\section*{Cancellation of the renormalisation term in MP4-F12}

The fourth-order M{\o}ller--Plesset (MP4) energy contains the renormalisation term $-E_2\langle\Psi_1|\Psi_1\rangle$, a product of two sums over the whole system. We show in two ways that quadruple excitations cancel it when $\Psi_1$ includes explicitly correlated (F12) geminals. At each prompt, predict the step before reading on.

\subsection*{Premises and definitions}

Take a finite set of real orthonormal spin orbitals, occupied ($i,j,k,l,m,n$) and unoccupied ($p,q,r,s$). The unoccupied ones comprise the virtuals $a,b$ of the orbital basis and a complementary set. Measured from the energy of the Hartree--Fock determinant $|0\rangle$, the Hamiltonian is $F+\lambda W$, where $F$ and $W$ are the normal-ordered Fock and two-electron operators and $\lambda$ counts the order.

Assume that the Fock matrix has no occupied--unoccupied elements (generalised Brillouin condition) and that all unoccupied levels lie above all occupied ones. Then $F|0\rangle=0$, and $F$ conserves excitation rank and is positive on excited states. Also $W|0\rangle=W_+|0\rangle$, where
\begin{equation}
W_+=\frac14\sum v_{ij}^{pq}\,\hat e_{ij}^{pq},\qquad
v_{ij}^{pq}=\langle pq\|ij\rangle,\qquad
\hat e_{ij}^{pq}=\hat a_p^\dagger\hat a_q^\dagger\hat a_j\hat a_i .
\end{equation}
Excitation operators commute with one another and annihilate $\langle0|$.

Let $G_{kl}^{pq}$ be the antisymmetrised matrix element of a real, dimensionless correlation factor $f(r_{12})$ if $p$ or $q$ is complementary, and zero otherwise. The conventional and geminal pair operators are
\begin{equation}
T_2=\sum_{i<j}\sum_{a<b}t_{ij}^{ab}\,\hat e_{ij}^{ab},\qquad
T_2'=\sum_{i<j}\sum_{k<l}c_{ij}^{kl}\sum_{p<q}G_{kl}^{pq}\,\hat e_{ij}^{pq}.
\end{equation}
The states they can create from $|0\rangle$ span the pair space. Let $P$ project onto the singles, the pair space and the triples. Excitation operators $T$ and $U$ within this space are fixed by
\begin{equation}\label{eq:amp}
P(FT+W)|0\rangle=0,\qquad P(FU+WT)|0\rangle=0 .
\end{equation}
Since $W|0\rangle$ is doubly excited, $T=T_2+T_2'$. Put $|\Psi_1\rangle=T|0\rangle$ and $E_2=\langle0|WT|0\rangle$.

\begin{quote}
\textbf{Predict.} Does the norm of $\Psi_1$ contain a cross term between $t$ and $c$?
\end{quote}

It does not, because every determinant in $T_2'|0\rangle$ contains a complementary orbital and none in $T_2|0\rangle$ does. With a sum over the pairs $i<j$ implied,
\begin{equation}
N=\langle\Psi_1|\Psi_1\rangle=t^{\mathsf T}t+c^{\mathsf T}Xc,\qquad
X_{kl,mn}=\sum_{p<q}G_{kl}^{pq}G_{mn}^{pq}.
\end{equation}

In Rayleigh--Schr\"odinger theory with intermediate normalisation, $E_1=0$ and the third-order equation is $F|\Psi_3\rangle+W|\Psi_2\rangle=E_2|\Psi_1\rangle+E_3|0\rangle$. Together with the first-order equation it gives
\begin{equation}
E_4=\langle0|W|\Psi_3\rangle=-\langle\Psi_1|F|\Psi_3\rangle=\langle\Psi_1|W|\Psi_2\rangle-E_2N .
\end{equation}
Choose $|\Psi_2\rangle=(U+\tfrac12T^2)|0\rangle$. Because $[F,T]$ is an excitation operator, the quadruple part of $F|\Psi_2\rangle+W|\Psi_1\rangle$ is $RT|0\rangle$, with $R=[F,T]+W_+$. The choice therefore solves the second-order quadruples equation when $R=0$, that is, when the first-order equation holds without projection. We define MP4-F12 by this choice for any $R$:
\begin{equation}\label{eq:mp4}
E_4=D+\tfrac12\langle\Psi_1|WT^2|0\rangle-E_2N,\qquad D=\langle\Psi_1|WU|0\rangle .
\end{equation}

For two closed-shell molecules $A$ and $B$, define the large-distance limit as follows: each orbital belongs to one molecule, and Fock, Coulomb and geminal matrix elements vanish unless all their indices belong to the same molecule. Then $F$ conserves the numbers of holes and particles on each, so \eqref{eq:amp} gives $T=T_A+T_B$. Cross terms such as $W_AT_B|0\rangle$ are quadruples, which $P$ removes, so $U=U_A+U_B$. Thus $E_2$ and $N$ are additive, while $E_2N$ contains the cross terms $E_{2,A}N_B+E_{2,B}N_A$.

Call an energy extensive if it is additive in this limit. Call a term linked if its factors cannot be divided into two groups that share no summation index.

\subsection*{First derivation: counting index assignments}

Collect both kinds of amplitude in one antisymmetric array by writing $T=\frac14\sum\tau_{ij}^{pq}\hat e_{ij}^{pq}$. The part of $W$ that takes a quadruple to a double is $W_+^\dagger$, so
\begin{equation}\label{eq:quad}
\tfrac12\langle\Psi_1|WT^2|0\rangle=\frac1{16}\sum\tau_{ij}^{pq}v_{kl}^{rs}C_{ijkl}^{pqrs},\qquad
C_{ijkl}^{pqrs}=\tfrac12\langle0|(\hat e_{ij}^{pq}\hat e_{kl}^{rs})^\dagger T^2|0\rangle .
\end{equation}

\begin{quote}
\textbf{Predict.} How many products $\tau\tau$ make up $C$, and how many let the sum factorise?
\end{quote}

One $T$ takes two of the four holes and two of the four particles, and the other takes the rest. This gives $6\times6$ assignments, which the factor $\frac12$ reduces to 18 products. Each carries the sign of its hole permutation times that of its particle permutation. The signed sum is antisymmetric and vanishes for repeated indices, as $C$ does, so all sums can run without restriction.

Two products keep the pairs $ij$, $kl$, $pq$ and $rs$ intact. Four break the particle pairs alone, four the hole pairs alone, and eight break both. Relabelling summation indices makes the members of each of these last three classes equal, so inside \eqref{eq:quad}
\begin{equation}
C_{ijkl}^{pqrs}\to\tau_{ij}^{pq}\tau_{kl}^{rs}+\tau_{ij}^{rs}\tau_{kl}^{pq}
-4\tau_{ij}^{pr}\tau_{kl}^{qs}-4\tau_{ik}^{pq}\tau_{jl}^{rs}+8\tau_{ik}^{pr}\tau_{jl}^{qs}.
\end{equation}
The first product, and no other, factorises the sum:
\begin{equation}
\Bigl(\frac14\sum\tau_{ij}^{pq}\tau_{ij}^{pq}\Bigr)\Bigl(\frac14\sum v_{kl}^{rs}\tau_{kl}^{rs}\Bigr)=NE_2 .
\end{equation}
In the others each amplitude shares indices with both $\tau_{ij}^{pq}$ and $v_{kl}^{rs}$, so their contribution is linked:
\begin{equation}\label{eq:L}
L=\frac1{16}\sum\tau_{ij}^{pq}v_{kl}^{rs}\bigl(\tau_{ij}^{rs}\tau_{kl}^{pq}
-4\tau_{ij}^{pr}\tau_{kl}^{qs}-4\tau_{ik}^{pq}\tau_{jl}^{rs}+8\tau_{ik}^{pr}\tau_{jl}^{qs}\bigr).
\end{equation}
Hence the unlinked part of the quadruples cancels the renormalisation term in \eqref{eq:mp4}:
\begin{equation}\label{eq:result}
\begin{gathered}
\tfrac12\langle\Psi_1|W(T_2+T_2')^2|0\rangle=E_2\,(t^{\mathsf T}t+c^{\mathsf T}Xc)+L,\\
E_4=D+L .
\end{gathered}
\end{equation}

\begin{quote}
\textbf{Predict.} Can an unlinked term hide in $D$?
\end{quote}

The source $PWT|0\rangle$ of $U$ has at least one contraction between $W$ and $T$, since their uncontracted product creates quadruples. By Wick's theorem, $D$ is a full contraction of $T^\dagger$, $W$ and $U$. Dividing three factors into two groups leaves one alone, and its vacuum expectation value is zero. So $D$ is linked too. At large distance the shared indices confine each linked term to one molecule, and $E_4$ is extensive.

For coupled cluster with singles, doubles, triples and geminals, let $S=\sum_{n\ge1}\lambda^nS^{(n)}$ excite within the range of $P$, and require
\begin{equation}\label{eq:cc1}
\bigl(|0\rangle\langle0|+P\bigr)(F+\lambda W-E)\,e^S|0\rangle=0 .
\end{equation}
The first two orders reproduce \eqref{eq:amp}, so $S^{(1)}=T$ and $S^{(2)}=U$. The third-order part of $e^S$ is $S^{(3)}+TU+\frac16T^3$, whose last two terms have rank three or more. Projecting the third order on $\langle\Psi_1|$ and the fourth on $\langle0|$ therefore gives
\begin{equation}
\langle\Psi_1|FS^{(3)}|0\rangle+\langle\Psi_1|W|\Psi_2\rangle=E_2N,\qquad
E_4^{\rm CC}=\langle0|WS^{(3)}|0\rangle .
\end{equation}
By \eqref{eq:amp}, $\langle0|WS^{(3)}|0\rangle=-\langle\Psi_1|FS^{(3)}|0\rangle$. Thus $E_4^{\rm CC}=\langle\Psi_1|W|\Psi_2\rangle-E_2N=E_4$.

\subsection*{Second derivation: similarity transformation}

Start afresh from the coupled-cluster equations in the form
\begin{equation}\label{eq:cc2}
\bar H=e^{-S}(F+\lambda W)e^S,\qquad P\bar H|0\rangle=0,\qquad E=\langle0|\bar H|0\rangle .
\end{equation}

\begin{quote}
\textbf{Predict.} In the expansion of $\bar H$ in nested commutators, how often can $S$ act on $F$?
\end{quote}

Once: $[F,S]$ is an excitation operator and commutes with $S$. The first three orders are therefore
\begin{equation}\label{eq:orders}
\begin{aligned}
P\bigl(FS^{(1)}+W\bigr)|0\rangle&=0,\\
P\bigl(FS^{(2)}+[W,S^{(1)}]\bigr)|0\rangle&=0,\\
P\bigl(FS^{(3)}+[W,S^{(2)}]+\tfrac12[[W,S^{(1)}],S^{(1)}]\bigr)|0\rangle&=0 .
\end{aligned}
\end{equation}
The first line gives $S^{(1)}=T$. The second gives $S^{(2)}=U$, because $P$ removes the quadruple $TW|0\rangle$.

Since $\langle0|S=0$, the energy is $\lambda\langle0|We^S|0\rangle$, which picks out the doubles in $e^S|0\rangle$. Its fourth-order part is $\langle0|WS^{(3)}|0\rangle$. The first line of \eqref{eq:orders} turns this into $-\langle\Psi_1|FS^{(3)}|0\rangle$, and the third line then gives
\begin{equation}\label{eq:comm}
E_4^{\rm CC}=\langle\Psi_1|[W,U]|0\rangle+\tfrac12\langle\Psi_1|[[W,T],T]|0\rangle .
\end{equation}
Each commutator removes the terms in which its excitation operator is not contracted with $W$, and the bra closes the remaining indices. Both terms are therefore linked.

Operators with an even number of fermion factors commute when they belong to different molecules. At large distance each commutator thus splits into an $A$ part and a $B$ part. An $A$ part acting on $|0\rangle$ has no overlap with $T_B|0\rangle$, and conversely, so \eqref{eq:comm} is extensive.

\begin{quote}
\textbf{Predict.} Expand $\frac12[[W,T],T]=\frac12WT^2-TWT+\frac12T^2W$. Which term holds the renormalisation?
\end{quote}

The middle one does. De-exciting a double by two ranks returns the reference, so $\langle\Psi_1|T=N\langle0|$ and $\langle\Psi_1|T^2=0$. Consequently $\langle\Psi_1|TWT|0\rangle=NE_2$, and
\begin{equation}\label{eq:cancel}
\tfrac12\langle\Psi_1|WT^2|0\rangle-E_2N=\tfrac12\langle\Psi_1|[[W,T],T]|0\rangle .
\end{equation}
The quadruples and the renormalisation term combine into a linked quantity. Finally, $UW|0\rangle$ has rank three or more, so $\langle\Psi_1|[W,U]|0\rangle=D$. Equation \eqref{eq:comm} is then identical to \eqref{eq:mp4}: $E_4$ is linked, extensive and equal to $E_4^{\rm CC}$. Comparison with \eqref{eq:result} identifies the right side of \eqref{eq:cancel} with the sum \eqref{eq:L}.

\subsection*{A model LiH dimer}

Model each LiH molecule by one electron pair with three states: the reference, a conventional double $|d\rangle$ and a geminal $|g\rangle$. Assume the following parameters, so that the results are the model's:
\begin{itemize}
\item $\Delta=\langle d|F|d\rangle$ is 25 eV and $\Gamma=\langle g|F|g\rangle$ is 0.2 eV;
\item $K=\langle0|W|d\rangle$ is 4 eV and $V=\langle0|W|g\rangle$ is 0.15 eV;
\item $Y=\langle d|W|g\rangle$ is 0.1 eV and $X=\langle g|g\rangle$ is 0.002.
\end{itemize}
Apart from their transposes, all other elements of $F$ and $W$ are zero. Equation \eqref{eq:amp} gives $t=-K/\Delta$ and $c=-V/\Gamma$, and the amplitudes of $U$ are $-Yc/\Delta$ and $-Yt/\Gamma$. For one molecule, $E_2$, $N$ and $D$ are
\begin{equation}
\varepsilon=Kt+Vc,\qquad \nu=t^2+c^2X,\qquad \delta=-Y^2\Bigl(\frac{t^2}{\Gamma}+\frac{c^2}{\Delta}\Bigr),
\end{equation}
so that $\varepsilon$ is −0.7525 eV and $\nu$ is 0.02672.

\begin{quote}
\textbf{Predict.} Two electrons cannot be quadruply excited. What is $L$ for one molecule, and how does each term change for the dimer?
\end{quote}

With $T^2=0$, equation \eqref{eq:result} requires $L=-\varepsilon\nu$. In the dimer, $\frac12T^2=T_AT_B$. Here $W$ de-excites one molecule and the bra the other, so the quadruples contribute $2\varepsilon\nu$. Their unlinked part is $4\varepsilon\nu$, leaving $L=-2\varepsilon\nu$.

\begin{center}
\begin{tabular}{lrr}
Term (meV) & Monomer & Dimer\\
\hline
Renormalisation, $-E_2N$ & 20.1 & 80.4\\
Unlinked quadruples, $E_2N$ & -20.1 & -80.4\\
Linked part, $L$ & 20.1 & 40.2\\
$D$ & -1.5 & -3.0\\
\hline
$E_4$ & 18.6 & 37.2
\end{tabular}
\end{center}

The unlinked terms quadruple and cancel, while the linked terms double. Without the quadruples, the dimer's $E_4$ would exceed twice the monomer's by $-2\varepsilon\nu$, or 40.2 meV.

Only with the quadruples does the fourth-order energy per molecule stay flat, at 18.6 meV, when the same counting is extended to $M$ distant molecules with the parameters above. Without them, the plotted energy per molecule is $\delta-M\varepsilon\nu$ and rises by 20.1 meV with each added molecule. The quadruples alone contribute $(M-1)\varepsilon\nu$ per molecule, which starts from zero for the monomer and falls at exactly the same rate.

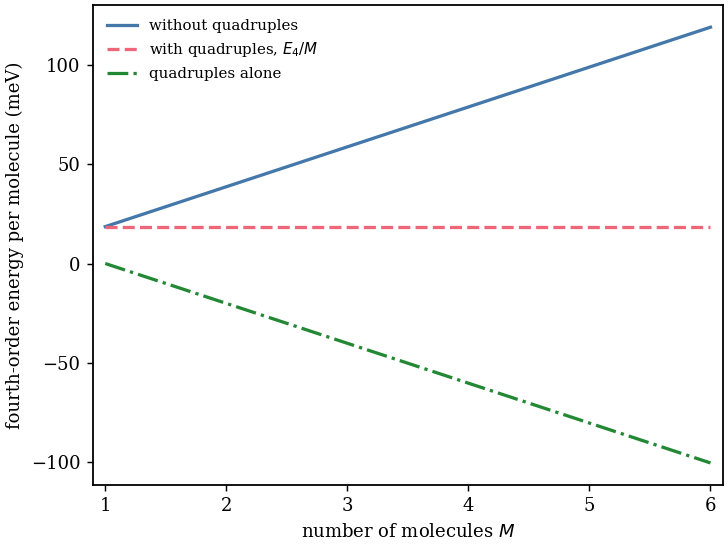

\subsection*{What each route assumes}

Both routes assume the generalised Brillouin condition, a gap between occupied and unoccupied levels, and the same space $P$ in perturbation theory and coupled cluster. Both take the quadruples as $\frac12(T_2+T_2')^2|0\rangle$, including the mixed and geminal--geminal products. Their proofs of extensivity use the large-distance limit defined above.

The first route uses the expansion of the geminals in orthonormal orbitals, the antisymmetry of $\tau$ and $v$, and Wick's theorem. It takes coupled cluster in the energy-dependent form \eqref{eq:cc1}, and it yields $L$ as an explicit sum.

The second route uses the commutativity of excitation operators and the counting of ranks, with no explicit index sums. It takes coupled cluster in the form \eqref{eq:cc2}. Since both routes arrive at \eqref{eq:mp4}, the two forms have the same fourth-order energy.

In neither route does the cancellation itself use \eqref{eq:amp}: identity \eqref{eq:cancel} holds for any $t$ and $c$, provided $E_2$ means $\langle0|WT|0\rangle$. The proofs that $E_4=E_4^{\rm CC}$ do use \eqref{eq:amp}, and so assume that both $t$ and $c$ solve the projected first-order equation.